Unwanted film thickness from random defects in an organic monolayer

An organic monolayer that blocks deposition leaves a surface exposed at its defects. A film that starts at these points spreads sideways over the monolayer as it grows upward, and the separate islands finally merge. The mean thickness of this unwanted film follows from two quantities: the number of defects per area and the radius that each island has reached.

The model and its conventions

The setting is titanium dioxide deposited by cycles on an alkyl-terminated Si(111) surface. It is treated as a model system with these premises:

1. The defects are points, placed independently and uniformly on a flat plane, with mean number n per area.
2. Growth starts at every defect in the first cycle. The intact monolayer starts no growth, and no defects are added later.
3. The film surface advances by the same length g per cycle along its normal, in every direction. After N cycles a lone defect carries a hemisphere of radius R = gN.
4. The monolayer has zero thickness, so the defects and the base of the film lie in one plane.
5. The substrate is so large that its edges have no influence.

The film is then the union of all hemispheres of radius R centred on the defects. Its mean thickness H is the film volume divided by the substrate area, with bare regions counted as zero thickness.

Two abbreviations are used:

ℓ = 1/√(πn), u = R/ℓ = R√(πn).

The length ℓ is the radius of a circle that contains one defect on average. The number u compares the island radius with it.

The result

H = R − ℓ F(u), with F(u) = exp(−u²) ∫₀ᵘ exp(t²) dt.

F is the Dawson function. The product ℓF(u) is the lag: the distance by which the mean thickness trails the height R of the highest points.

Derivation 1: the nearest defect

This route takes a snapshot of the film after N cycles and asks how high it is above a randomly chosen point P of the substrate.

Step 1. Height above P. A defect at lateral distance r from P gives a hemisphere whose height above P is √(R² − r²) if r < R, and zero otherwise. This height falls as r grows. The highest hemisphere above P therefore belongs to the nearest defect, and the other defects have no influence on the height there.

Step 2. Distance to the nearest defect. For independent, uniformly placed points on a very large plane, the number of points in a region of area a follows the Poisson distribution with mean na. The probability that a circle of radius r around P is empty is

exp(−πnr²).

The nearest distance thus exceeds r with this probability. The negative derivative gives the probability density of the nearest distance:

p(r) = 2πnr exp(−πnr²).

Step 3. Average height. The mean thickness is the height averaged over p(r):

H = ∫₀ᴿ √(R² − r²) 2πnr exp(−πnr²) dr.

Step 4. Change of variable. Let z = √(R² − r²), so that r² = R² − z² and r dr = −z dz. The limits r = 0 and r = R become z = R and z = 0. The minus sign reverses them, and

H = 2πn exp(−πnR²) ∫₀ᴿ z² exp(πnz²) dz.

Step 5. Integration by parts. Since 2πnz exp(πnz²) is the derivative of exp(πnz²),

2πn ∫₀ᴿ z² exp(πnz²) dz = R exp(πnR²) − ∫₀ᴿ exp(πnz²) dz.

Multiplication by exp(−πnR²) gives

H = R − exp(−πnR²) ∫₀ᴿ exp(πnz²) dz.

Step 6. Scaling. With t = z/ℓ, the last integral equals ℓ ∫₀ᵘ exp(t²) dt. Hence

H = R − ℓF(u).

Derivation 2: the growing surface

This route follows the film through time. It finds the exposed film area at each intermediate radius ρ and adds up the volume deposited on it. It starts from a fixed number of defects.

Step 1. Volume gained. A point above the plane lies in the film once ρ exceeds its distance to the nearest defect. While the radius rises from ρ to ρ + dρ, the newly filled points form a layer of thickness dρ on the exposed film surface. To first order in dρ, the added volume is the exposed area times dρ. Let S(ρ) be the mean exposed film area per substrate area. Bare monolayer is not counted in S. Then

dH/dρ = S(ρ), H = 0 at ρ = 0.

Step 2. Area of one band. Place M defects independently and uniformly on a substrate of area A, with n = M/A. Join opposite edges of the substrate so that every defect has equivalent surroundings, and take A large enough for a circle of radius R to fit without overlapping itself. By Archimedes' theorem, the part of a hemisphere between heights z and z + dz has area 2πρ dz, whatever z is.

Step 3. Chance that the band is exposed. A surface point at height z is buried by another hemisphere if the centre of that hemisphere lies within lateral distance √(ρ² − z²) of the point. One other defect does so with probability π(ρ² − z²)/A. All M − 1 other defects fail to bury the point with probability

[1 − π(ρ² − z²)/A]^(M−1).

Let M and A grow without limit at fixed n = M/A. The probability becomes

exp[−πn(ρ² − z²)].

Step 4. Total exposed area. There are n hemispheres per area, so

S(ρ) = 2πnρ ∫₀^ρ exp[−πn(ρ² − z²)] dz.

Step 5. Addition over the growth. Integration from ρ = 0 to ρ = R gives

H = ∫₀ᴿ 2πnρ exp(−πnρ²) [∫₀^ρ exp(πnz²) dz] dρ.

The region of integration is 0 ≤ z ≤ ρ ≤ R. With the order exchanged, ρ runs from z to R at fixed z, and

∫_z^R 2πnρ exp(−πnρ²) dρ = exp(−πnz²) − exp(−πnR²).

Multiplication by exp(πnz²) and integration over z give

H = ∫₀ᴿ {1 − exp[−πn(R² − z²)]} dz.

Step 6. Scaling. The first term integrates to R. In the second, z = ℓt gives ℓ exp(−u²) ∫₀ᵘ exp(t²) dt. Hence again

H = R − ℓF(u).

What each route assumes

Both routes use the five premises above. They use them at different places.

Derivation 1 needs the film shape at the final radius alone. Any growth history that ends in the same union of equal hemispheres gives the same H. The equality of the radii enters in Step 1: it makes the nearest defect the one that sets the height. The Poisson distribution enters as the statistics of the defects.

Derivation 2 needs the shape at every intermediate radius, and an advance along the normal at the same rate on all exposed film. The radius is treated as a continuous variable. The equality of the radii enters in the condition for burial. The defects enter as a fixed number of independent points, and the exponential appears when the substrate becomes very large.

Early growth: separate islands

The last integral of Derivation 2 gives bounds on H. For x ≥ 0,

x − x²/2 ≤ 1 − exp(−x) ≤ x.

Put x = πn(R² − z²) and use

∫₀ᴿ (R² − z²) dz = 2R³/3, ∫₀ᴿ (R² − z²)² dz = 8R⁵/15.

The result is

(2/3)πnR³ [1 − (2/5)u²] ≤ H ≤ (2/3)πnR³.

As u tends to zero, both bounds approach (2/3)πnR³. This is the volume of one hemisphere times the number of defects per area. The upper bound holds at every radius, because overlap can reduce the total volume but cannot increase it.

Since R = gN, the early mean thickness rises as the cube of the number of cycles and in proportion to n. Twice the cycles give eight times the thickness, while twice the defects give twice the thickness.

The covered fraction of the substrate follows from the empty-circle probability with r = R:

θ = 1 − exp(−u²).

For small u this tends to πnR². The mean height over the covered part, H/θ, then tends to 2R/3. A small mean thickness in this regime therefore describes a few tall islands on a mostly bare surface.

Late growth: a closed film with a shrinking lag

Write F(u) = ∫₀ᵘ exp[−(u² − t²)] dt and substitute w = u² − t². This gives

F(u) = (1/(2u)) ∫₀^(u²) exp(−w) (1 − w/u²)^(−1/2) dw.

Split the integral at w = u²/2. The upper part is at most √2 u² exp(−u²/2), which vanishes faster than any power of 1/u. In the lower part the root can be expanded as 1 + w/(2u²), with a remainder bounded by a constant times w²/u⁴. For large u,

F(u) = (1/(2u)) [1 + 1/(2u²) + terms of order 1/u⁴].

The lag is therefore

R − H = (1/(2πnR)) [1 + 1/(2u²) + terms of order 1/u⁴].

The mean thickness approaches R, and its distance from R falls as 1/(2πnR).

How does the mean thickness pass from the cubic law of separate islands to that of a closed film? The plot shows H/ℓ against u, together with the early formula (2/3)u³ and the island height R/ℓ = u; in these units the curves hold for every defect density. The full result leaves the cubic line as the islands begin to overlap, stays below both limiting lines where they cross at u = 1.22, and then approaches the island height from below.

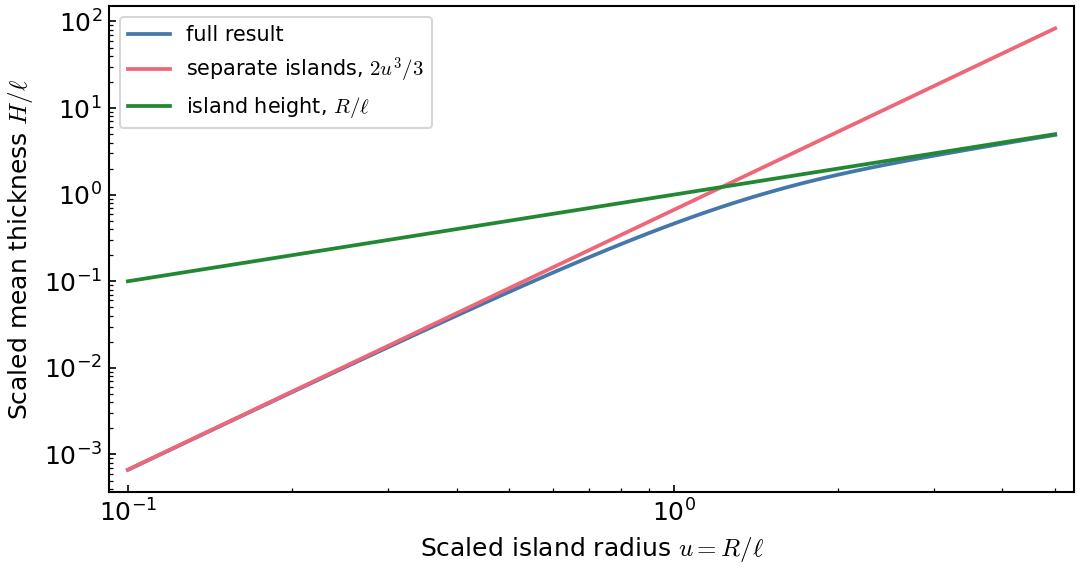

Between the limits: growth faster than g

Step 4 of Derivation 2 can be written S = 2uF(u), with u taken at the current radius. If N is treated as continuous, the mean thickness gained per cycle is gS. The lag changes with R at the rate 1 − S.

For small u, S tends to 2u² and is far below 1 in the limit. For large u the expansion of F gives S = 1 + 1/(2u²) + terms of order 1/u⁴, so S approaches 1 from above. Between these limits S has a maximum. To locate it, use F′ = 1 − 2uF, which follows from differentiating F. Then

S′ = S/u + 2u(1 − S).

At a stationary point S = 2u²/(2u² − 1), which exceeds 1 because S is positive. The second derivative there is −S/u² + 2(1 − S), which is negative. Every stationary point is thus a maximum, and two maxima would need a minimum between them. There is one maximum. It lies at u = 1.50, where S = 1.28.

Before this maximum, S crosses 1 once, at u = 0.924. There the lag is greatest. The film surface area then equals the substrate area, although the covered fraction is 57.4 %. The curved island surfaces make up for the bare area. Beyond the crossing, the mean thickness grows by more than g per cycle, because the rough film has more surface than the substrate below it.

Numbers for the model system

The defect density is n = 10⁹ per cm². The growth per cycle is an assumed g = 0.05 nm, so the thicknesses below belong to the model. The length scale is ℓ = 178 nm.

Cycles N | R (nm) | u | covered (%) | H (nm) | lag R − H (nm)
100 | 5 | 0.0280 | 0.0785 | 0.00262 | 5.00
400 | 20 | 0.112 | 1.25 | 0.167 | 19.8
1000 | 50 | 0.280 | 7.55 | 2.54 | 47.5
4000 | 200 | 1.12 | 71.5 | 107 | 93.3
20000 | 1000 | 5.60 | 100 | 984 | 16.2

After 1000 cycles the formula for separate islands gives 2.62 nm, against 2.54 nm from the full result. After 20000 cycles the leading late formula gives a lag of 15.9 nm, against 16.2 nm.

The greatest lag is 96.5 nm. It occurs near cycle 3300. The greatest gain per cycle is 0.0642 nm, near cycle 5360.

Worked problem 1: a cycle budget

Find a number of cycles that keeps the mean unwanted thickness at or below H* = 0.1 nm.

Solution. The upper bound H ≤ (2/3)πnR³ gives a sufficient condition:

N ≤ (1/g) [3H*/(2πn)]^(1/3).

For the model system this permits 336 whole cycles. The full equation u − F(u) = H*/ℓ permits 337. Because S is positive, H rises with every cycle, so all smaller numbers of cycles also meet the limit.

At the budget from the bound, the islands are 16.8 nm high, which is 168 times the permitted mean thickness. A limit on the mean thus does not limit the island height to a similar value. If the height itself must stay below a limit h*, the condition is gN ≤ h*, and a lower defect density does not relax it as long as any defect remains.

Worked problem 2: defect density from a mean thickness

A made-up reading gives a mean thickness of 5 nm after 1000 cycles at the same assumed growth per cycle. Find n.

Solution. Division of the result by R gives

H/R = 1 − F(u)/u, with F(u)/u = ∫₀¹ exp[−u²(1 − s²)] ds.

The integral falls steadily from 1 towards 0 as u rises. Each ratio H/R between 0 and 1 therefore belongs to one value of u. Here u = 0.400, and

n = u²/(πR²) = 2.03 × 10⁹ per cm².

The formula for separate islands gives n = 3H/(2πR³) = 1.91 × 10⁹ per cm². This estimate is lower because it ignores the volume lost to overlap, so it needs fewer islands to explain the same thickness.

Worked problem 3: a better monolayer

The defect density is reduced to one tenth. By what factor does the cycle budget from the bound in problem 1 grow?

Solution. The budget varies as n^(−1/3), so it grows by the factor 10^(1/3) = 2.15. At the new budget each island is taller by the same factor. If the number of cycles is instead kept fixed, the upper bound on the mean thickness falls to one tenth, and the island height stays the same.